\section*{Half the intercept is not the transfer length}

\textbf{Student:} I have a pair of recessed Ta/Al contacts on a GaN heterostructure. I plotted the total resistance against the gap length, extended the straight line to zero resistance and halved the intercept. That gives me the transfer length.

\textbf{Lecturer:} It gives you a length, but the recess has changed the sheet under the metal. Call the sheet resistance in the gap $R_{sh}$, the one beneath the metal $R_{sk}$, and their ratio $s=R_{sk}/R_{sh}$. Your contact has $s=2$. For a long contact, half the intercept is then twice the transfer length.

\textbf{Student:} A line has a slope and an intercept. How can the intercept know about a sheet it never crosses?

\textbf{Lecturer:} The current does cross it, on its way into the metal. Let us fix the premises. The contacts are identical and ohmic, with length $d$ and width $W$. The metal is an equipotential, the interface has a uniform specific contact resistivity $\rho_c$, and current flows along the length, with none entering through the recess sidewall. Put $x=0$ at the edge facing the gap. Let $V(x)$ be the potential of the sheet minus that of the metal, and $i(x)$ the current in the sheet towards larger $x$. Then
\begin{equation}
\frac{dV}{dx}=-\frac{R_{sk}}{W}\,i,\qquad
\frac{di}{dx}=-\frac{W}{\rho_c}\,V,\qquad i(0)=I,\quad i(d)=0 .
\label{line}
\end{equation}
Eliminating $i$ gives $V''=V/L_T^2$ with $L_T=\sqrt{\rho_c/R_{sk}}$. That is the transfer length, and it contains the sheet resistance beneath the metal. The boundary conditions select
\begin{equation}
V(x)=\frac{I R_{sk}L_T}{W}\,\frac{\cosh[(d-x)/L_T]}{\sinh(d/L_T)},\qquad
R_c=\frac{V(0)}{I}=\frac{R_{sk}L_T}{W}\coth\frac{d}{L_T}.
\label{rc}
\end{equation}

\textbf{Student:} And the gap adds its own resistance in series.

\textbf{Lecturer:} Yes. With gap length $g$ and two contacts,
\begin{equation}
R(g)=\frac{R_{sh}}{W}\,g+2R_c ,\qquad
g_0=-\frac{2WR_c}{R_{sh}}=-2sL_T\coth\frac{d}{L_T},
\label{zero}
\end{equation}
where $R(g_0)=0$. I shall write $\ell=-g_0/2$ for your half-intercept. For $d\gg L_T$ it tends to $sL_T$. The slope carries $R_{sh}$, the contact resistance carries $R_{sk}$, and the intercept is their quotient.

\subsection*{What dimensions can and cannot say}

\textbf{Student:} Could I have seen the factor $s$ from dimensions alone?

\textbf{Lecturer:} Try it. Strips side by side conduct in parallel, so $R\propto 1/W$ and the width drops out of $g_0$. What remains is $g_0$, $d$, $\rho_c$, $R_{sk}$ and $R_{sh}$. They are built from two independent dimensions, resistance and length, so there are three dimensionless groups:
\begin{equation}
\frac{\ell}{L_T}=\Phi(s,u),\qquad u=\frac{d}{L_T}=d\sqrt{\frac{R_{sk}}{\rho_c}} .
\end{equation}

\textbf{Student:} So $\Phi=1$ for a long contact is dimensionally allowed. My rule survives.

\textbf{Lecturer:} It survives dimensions, but not the circuit. Equation (\ref{line}) does not contain $R_{sh}$, so neither does $R_c$. Since $\ell=WR_c/R_{sh}$, the half-intercept must vary as $1/R_{sh}$ when everything else is held fixed. This forces $\Phi=sF(u)$, and equation (\ref{zero}) supplies $F(u)=\coth u$. Your rule would need $s=1$ in the long limit.

\textbf{Student:} Then I define the transfer length with the sheet resistance I measured, $L_0=\sqrt{\rho_c/R_{sh}}$, and I am safe.

\textbf{Lecturer:} Substitute it. For a long contact
\begin{equation}
\ell=\frac{\sqrt{\rho_cR_{sk}}}{R_{sh}}=\sqrt{s}\,L_0,\qquad L_T=\frac{L_0}{\sqrt{s}} .
\end{equation}
Your new length is the geometric mean of $\ell$ and $L_T$, and equals neither unless $s=1$. For $s=1+\delta$ with small $\delta$, $\ell$ rises above $L_0$ by the fraction $\delta/2$ while $L_T$ falls below it by $\delta/2$, to first order.

The contact resistivity suffers too. If you compute $\rho_x=R_{sh}\ell^2$, the long contact returns
\begin{equation}
\rho_x=R_{sh}s^2L_T^2=s\,R_{sk}L_T^2=s\,\rho_c .
\label{rhox}
\end{equation}

\subsection*{The two ends of the scale}

\textbf{Student:} Your long-contact formula has a problem. Let $R_{sk}$ go to zero. Then $\ell\propto\sqrt{R_{sk}}$ vanishes, and so does the contact resistance. But the current must still cross the interface.

\textbf{Lecturer:} Good objection. As $R_{sk}$ falls at fixed $d$, $L_T$ grows, and the contact stops being long. We need both ends of $\coth u$. For large $u$,
\begin{equation}
\coth u=1+\frac{2}{e^{2u}-1}=1+2e^{-2u}+\dots,\qquad
\ell=sL_T\left(1+2e^{-2d/L_T}+\dots\right).
\label{long}
\end{equation}
For small $u$, use $\cosh u=1+u^2/2+\dots$ and $\sinh u=u(1+u^2/6+\dots)$. Their quotient gives
\begin{equation}
u\coth u=1+\frac{u^2}{3}+\dots,\qquad
\ell=\frac{\rho_c}{R_{sh}d}+\frac{R_{sk}d}{3R_{sh}}+\dots
\label{short}
\end{equation}
The first term has no $R_{sk}$ in it. It is the interface resistance $\rho_c/(Wd)$, expressed as a length of gap, and it stays when $R_{sk}\to0$.

\textbf{Student:} Where does the third come from? The sheet under the metal has resistance $R_{sk}d/W$, not a third of it.

\textbf{Lecturer:} The full current does not travel the full length. In a short contact it leaves the sheet evenly, so $i=I(1-x/d)$, and the power lost in the sheet is
\begin{equation}
\frac{R_{sk}I^2}{W}\int_0^d\left(1-\frac{x}{d}\right)^2dx=\frac{R_{sk}d}{3W}\,I^2 .
\end{equation}
The interface current density departs from its mean by a fraction of order $u^2$. That departure averages to zero because the total current is fixed, so the interface loss changes at order $u^4$. The sheet loss is therefore the whole leading correction.

\textbf{Student:} Then list the regimes for me, one parameter at a time.

\textbf{Lecturer:} In each line the other parameters stay fixed. ``Short'' means equation (\ref{short}), ``long'' means equation (\ref{long}), each with its correction.

\begin{center}
\begin{tabular}{llll}
Parameter & Small value & Large value & Crossover\\ \hline
$d$ & short, $\ell\propto d^{-1}$ & long, $\ell$ constant & $d=L_T$\\
$\rho_c$ & long, $\ell\propto\rho_c^{1/2}$ & short, $\ell\propto\rho_c$ & $\rho_c=R_{sk}d^2$\\
$R_{sk}$ & short, $\ell$ constant & long, $\ell\propto R_{sk}^{1/2}$ & $R_{sk}=\rho_c/d^2$\\
$R_{sh}$ & $\ell\propto R_{sh}^{-1}$ & $\ell\propto R_{sh}^{-1}$ & none
\end{tabular}
\end{center}

The crossovers are where the leading terms meet: $sL_T=\rho_c/(R_{sh}d)$ gives $u=1$. There the full result is $\coth 1=1.31$ times either leading term.

\textbf{Student:} That is a point. How wide is the region in which neither leading term will do?

\textbf{Lecturer:} Choose a tolerance $\varepsilon$ for the relative excess of $\ell$ over the leading term. The long law meets it for $u\ge u_L$, the short one for $u\le u_S$, where
\begin{equation}
u_L=\frac12\ln\left(1+\frac{2}{\varepsilon}\right),\qquad
u_S\coth u_S=1+\varepsilon,\quad u_S\simeq\sqrt{3\varepsilon}.
\end{equation}
For $\varepsilon=0.01$ these are $u_L=2.65$ and $u_S=0.173$. The region spans a factor of $15.3$ in $d$. Because $u$ varies as $\rho_c^{-1/2}$ and as $R_{sk}^{1/2}$, it spans the square of that, $234$, in either of those.

\textbf{Student:} Could a finite contact rescue my rule by accident?

\textbf{Lecturer:} If $s<1$, yes. Setting $\ell=L_T$ requires $\tanh u=s$, which has one solution for $0<s<1$. For $s=1/2$ it is $u=0.549$. If $s\ge1$, then $s\coth u>1$ for every finite $u$, and $\ell$ exceeds $L_T$. Your contact is in the second class.

\subsection*{Numbers for the recessed contact}

\textbf{Student:} Then put numbers on mine.

\textbf{Lecturer:} The ratio $s=2$ is given. For the rest I take a model contact with assumed values $R_{sh}=400\,\Omega$ per square, $\rho_c=1000\,\Omega\,\mu\mathrm{m}^2$, $d=5\,\mu\mathrm{m}$ and $W=100\,\mu\mathrm{m}$. The results belong to this model. They are
\begin{equation}
R_{sk}=800\,\Omega,\quad
L_T=1.12\,\mu\mathrm{m},\quad
u=4.47,\quad
R_c=8.95\,\Omega .
\end{equation}
Gaps of $5$ and $15\,\mu\mathrm{m}$ have total resistances of $37.9$ and $77.9\,\Omega$. The line through them reaches zero at $g_0=-4.47\,\mu\mathrm{m}$.

\textbf{Student:} Half of that is $2.24\,\mu\mathrm{m}$, and you say $L_T$ is $1.12\,\mu\mathrm{m}$. Perhaps the finite length of the contact explains the difference.

\textbf{Lecturer:} The finite length raises $\ell$ by $0.026$ per cent. The factor $s$ does the rest. Your contact resistivity, computed as $R_{sh}\ell^2$, would be $2.00$ times the one I put in, as equation (\ref{rhox}) predicts.

The crossovers follow from the same inputs. In length it lies at $d=L_T$. In contact resistivity it lies at $20$ times the assumed $\rho_c$. In the sheet ratio it lies at $s=\rho_c/(R_{sh}d^2)=0.100$. Now vary the contact length and compare the laws, with all lengths in micrometres:

\begin{center}
\begin{tabular}{ccccc}
$d$ & $d/L_T$ & $\ell$, full & $sL_T$ & short law, two terms\\ \hline
$0.2$ & $0.179$ & $12.6$ & $2.24$ & $12.6$\\
$1$ & $0.894$ & $3.13$ & $2.24$ & $3.17$\\
$5$ & $4.47$ & $2.24$ & $2.24$ & $3.83$
\end{tabular}
\end{center}

The two-term short law is the closer one in the first two rows, the long law in the last.

The plot below shows $\ell$ against $d$ on logarithmic axes, with $s=2$, $R_{sh}=400\,\Omega$ per square and $\rho_c=1000\,\Omega\,\mu\mathrm{m}^2$ held fixed. The full result follows the leading short term at small $d$, passes above the point where the two leading terms meet at $d=L_T$, and levels off at $sL_T$. It stays above the horizontal line at $L_T$ throughout, so no choice of contact length turns your half-intercept into the transfer length.

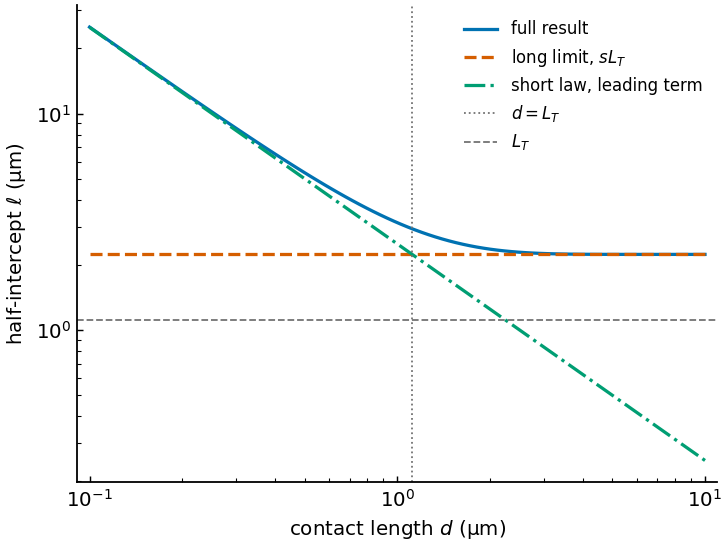

\subsection*{The missing third measurement}

\textbf{Student:} You knew $s$ in advance. Suppose I have just my line.

\textbf{Lecturer:} Then you have two numbers, slope and intercept, for three unknowns: $R_{sh}$, $R_{sk}$ and $\rho_c$. Add the end resistance. A probe that draws no current reads the sheet potential at the far edge, $x=d$, relative to the metal. From equation (\ref{rc}),
\begin{equation}
R_e=\frac{V(d)}{I}=\frac{R_{sk}L_T}{W\sinh u},\qquad
\frac{R_c}{R_e}=\cosh u,\qquad
L_T=\frac{d}{\mathrm{arcosh}(R_c/R_e)} .
\end{equation}
With $L_T$ known, $R_{sk}=(WR_c/L_T)\tanh(d/L_T)$ and $\rho_c=R_{sk}L_T^2$. In the model $R_e=0.204\,\Omega$, and the formula returns $L_T=1.12\,\mu\mathrm{m}$.

\textbf{Student:} So I should make the contact very long, to be rid of the hyperbolic functions.

\textbf{Lecturer:} That would cost you the third measurement. For large $u$, $R_e/R_c=1/\cosh u$ tends to $2e^{-u}$. The long limit simplifies the intercept to $-2sL_T$, and the same limit drives to zero the signal that separates $s$ from $L_T$.

\textbf{Student:} Then my half-intercept is the contact resistance, written as a length of gap.

\textbf{Lecturer:} Precisely: $\ell=WR_c/R_{sh}$ at any contact length. To turn it into a transfer length, you must know the sheet beneath the metal.